\section*{Alternating terraces on dilute $c$-plane AlGaN}

\textbf{Lecturer:} Take a model vicinal $c$-plane AlGaN surface that descends towards $+x$. Its steps are one metal layer high and alternate between types A and B. Terrace 1, of width $l_1$, runs downhill from an A step to the next B step. Terrace 2, of width $l_2$, runs from that B step to the next A step. All A--B pairs are alike, with period $L=l_1+l_2$.

The metal flux $F$ is counted in layers per second, and a fraction $x$ of it is aluminium. Each metal atom fills one site at a step bordering the terrace where it lands. Nitrogen is in ample supply, and there is no desorption, no island nucleation and no delay in attachment.

A terrace's ascending step is the one at its uphill edge. Of the gallium landing on terrace $i$, a constant fraction $g_i$ feeds that step; for aluminium the fraction is $b_i$. The rest feeds the step at the downhill edge. The data are:

\begin{center}
\begin{tabular}{ll}
Metal flux & $F=0.5\,\mathrm{s^{-1}}$ \\
Period & $L=60\,\mathrm{nm}$ \\
Aluminium fraction of the flux & $x=0.05$ \\
Gallium fractions (assumed) & $g_1=0.8,\quad g_2=0.6$ \\
Aluminium fractions (assumed) & $b_1=0.6,\quad b_2=0.7$ \\
Initial widths & $l_1=l_2=L/2$
\end{tabular}
\end{center}

Find the steady ratio $l_1/l_2$, both widths and the step speed. Then find how long $l_1$ takes to come within $1\,\mathrm{nm}$ of its steady value.

\textbf{Student:} Two metals, four fractions. Don't I need a separate balance for each metal?

\textbf{Lecturer:} Not for the step motion. Either atom fills one metal site, so the total count sets the advance. The fraction of all metal on terrace $i$ that feeds its ascending step is
\begin{equation}
f_i=(1-x)g_i+x b_i .
\label{eq:mix}
\end{equation}
Here that gives
\begin{equation}
f_1=(1-0.05)(0.8)+(0.05)(0.6)=0.790,
\end{equation}
\begin{equation}
f_2=(1-0.05)(0.6)+(0.05)(0.7)=0.605.
\end{equation}

\textbf{Student:} Terrace 1 sends most of its metal to its ascending step. So terrace 1 should grow wider.

\textbf{Lecturer:} Follow the edges. The ascending step of terrace 1 is A, and A advances downhill, into terrace 1. Feeding A therefore narrows terrace 1. Step A receives the share $f_1$ from terrace 1 and the share $1-f_2$ from terrace 2. Per unit step length, the filled area per unit time equals the step speed:
\begin{equation}
v_A=F\left[f_1l_1+(1-f_2)l_2\right],
\label{eq:va}
\end{equation}
\begin{equation}
v_B=F\left[f_2l_2+(1-f_1)l_1\right].
\label{eq:vb}
\end{equation}
With $F$ in $\mathrm{s^{-1}}$ and widths in $\mathrm{nm}$, the speeds are in $\mathrm{nm\,s^{-1}}$. Terrace 1 widens when B outruns A:
\begin{equation}
\frac{dl_1}{dt}=v_B-v_A
=F\left[(2f_2-1)l_2-(2f_1-1)l_1\right].
\label{eq:rate}
\end{equation}

\textbf{Student:} And $L$? If the widths move, why should their sum stay put?

\textbf{Lecturer:} Because all pairs are alike, successive A steps have the same speed, so their separation $L$ is constant. Steady growth means $dl_1/dt=0$, which gives
\begin{equation}
\frac{l_1}{l_2}=\frac{2f_2-1}{2f_1-1}.
\label{eq:ratio}
\end{equation}
Combining this with $l_1+l_2=L$ gives the steady widths, marked by a star:
\begin{equation}
l_1^*=\frac{(2f_2-1)L}{2(f_1+f_2-1)},\qquad
l_2^*=\frac{(2f_1-1)L}{2(f_1+f_2-1)}.
\label{eq:widths}
\end{equation}
The numbers are
\begin{equation}
\frac{l_1^*}{l_2^*}=\frac{2(0.605)-1}{2(0.790)-1}=0.362,
\end{equation}
\begin{equation}
l_1^*=15.9\,\mathrm{nm},\qquad
l_2^*=44.1\,\mathrm{nm}.
\end{equation}
Adding (\ref{eq:va}) and (\ref{eq:vb}) gives $v_A+v_B=FL$. In steady growth the two speeds are equal, so
\begin{equation}
v_A=v_B=\frac{FL}{2}
=\frac{(0.5\,\mathrm{s^{-1}})(60\,\mathrm{nm})}{2}
=15\,\mathrm{nm\,s^{-1}}.
\end{equation}

\textbf{Student:} I don't trust the ratio yet. Replace each $f_i$ by $1-f_i$. Numerator and denominator both change sign, and I get the same widths. Yet the metal now prefers the opposite steps!

\textbf{Lecturer:} The steady widths are indeed the same. What changes is the response to a disturbance. Let $\delta=l_1-l_1^*$. Since $L$ is fixed, $l_2=l_2^*-\delta$, and (\ref{eq:rate}) becomes
\begin{equation}
\frac{d\delta}{dt}=-k\delta,\qquad
k=2F(f_1+f_2-1).
\label{eq:k}
\end{equation}
Your replacement turns $k$ into $-k$. With both fractions above $1/2$, $k$ is positive and the disturbance decays. With both below $1/2$, the same widths are steady but unstable.

\textbf{Student:} Then the condition is $f_1+f_2>1$. Why ask that both exceed $1/2$? One large fraction could make up for a small one.

\textbf{Lecturer:} It could make $k$ positive, but look at the widths. Suppose $f_1>1/2$ and $f_2<1/2$. Both terms in (\ref{eq:rate}) are then negative for positive widths, so terrace 1 shrinks until A catches B. There is no steady state with two terraces. Positive steady widths require $2f_1-1$ and $2f_2-1$ to have the same sign, and decay requires their sum to be positive. Together these conditions mean that both fractions exceed $1/2$, as they do here.

\textbf{Student:} Fine, it's stable. How long do I wait?

\textbf{Lecturer:} First the rate:
\begin{equation}
k=2(0.5\,\mathrm{s^{-1}})(0.790+0.605-1)
=0.395\,\mathrm{s^{-1}}.
\end{equation}
Equation (\ref{eq:k}) integrates to $\delta(t)=\delta(0)e^{-kt}$. The initial deviation is
\begin{equation}
\delta(0)=\frac{L}{2}-l_1^*
=30\,\mathrm{nm}-15.9\,\mathrm{nm}
=14.1\,\mathrm{nm}.
\end{equation}
Setting $\delta(t)=1\,\mathrm{nm}$ gives
\begin{equation}
t=\frac{1}{k}\ln\frac{\delta(0)}{\delta(t)}
=\frac{1}{0.395\,\mathrm{s^{-1}}}
\ln\frac{14.1\,\mathrm{nm}}{1\,\mathrm{nm}}
=6.69\,\mathrm{s}.
\end{equation}
During that time the surface grows by $Ft=3.35$ layers on average.

How do the two terraces approach their steady widths? The plot follows $l_1$ and $l_2$ from equal initial widths, with $F=0.5\,\mathrm{s^{-1}}$, $L=60\,\mathrm{nm}$, $x=0.05$ and the fractions $g_i$ and $b_i$ held at their tabulated values. Terrace 1 narrows by as much as terrace 2 widens, quickly at first and then ever more slowly, until at $6.69\,\mathrm{s}$ each width is $1\,\mathrm{nm}$ from its steady value.

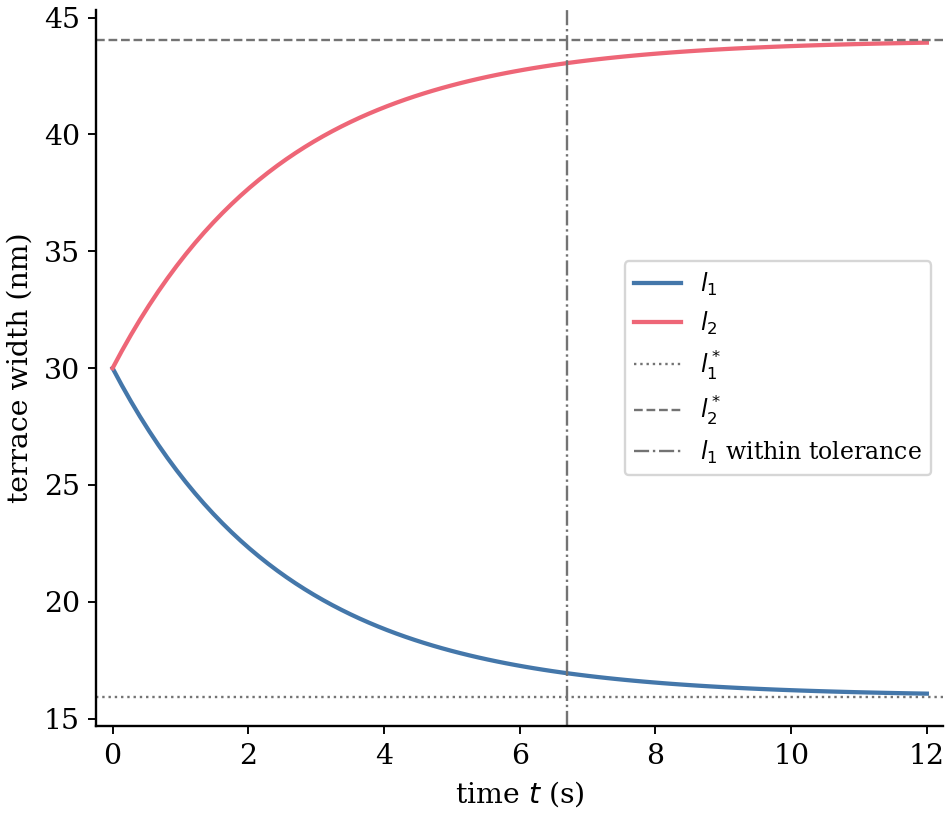

\textbf{Student:} So if I double the flux, the pattern settles after twice as many layers?

\textbf{Lecturer:} No. At fixed fractions $k$ is proportional to $F$, so doubling the flux halves the time and leaves $Ft$ unchanged.

\textbf{Student:} One last objection. The aluminium is dilute. Couldn't I have dropped it?

\textbf{Lecturer:} Test it. Setting $x=0$ with the same gallium fractions gives $l_1^*/l_2^*=0.333$, compared with $0.362$ for the mixed flux. With these assumed fractions, aluminium raises the ratio.

\textbf{Student:} Then any added aluminium changes the ratio.

\textbf{Lecturer:} Try aluminium that divides equally between the two edges, $b_1=b_2=1/2$. Equation (\ref{eq:mix}) then gives
\begin{equation}
2f_i-1=(1-x)(2g_i-1).
\end{equation}
For $0<x<1$ the factor $1-x$ cancels from (\ref{eq:ratio}), so the ratio keeps its gallium value. It does not cancel from $k$:
\begin{equation}
k=2F(1-x)(g_1+g_2-1).
\end{equation}
At fixed total flux, equally divided aluminium leaves the steady widths alone and slows the approach to them by the factor $1-x$.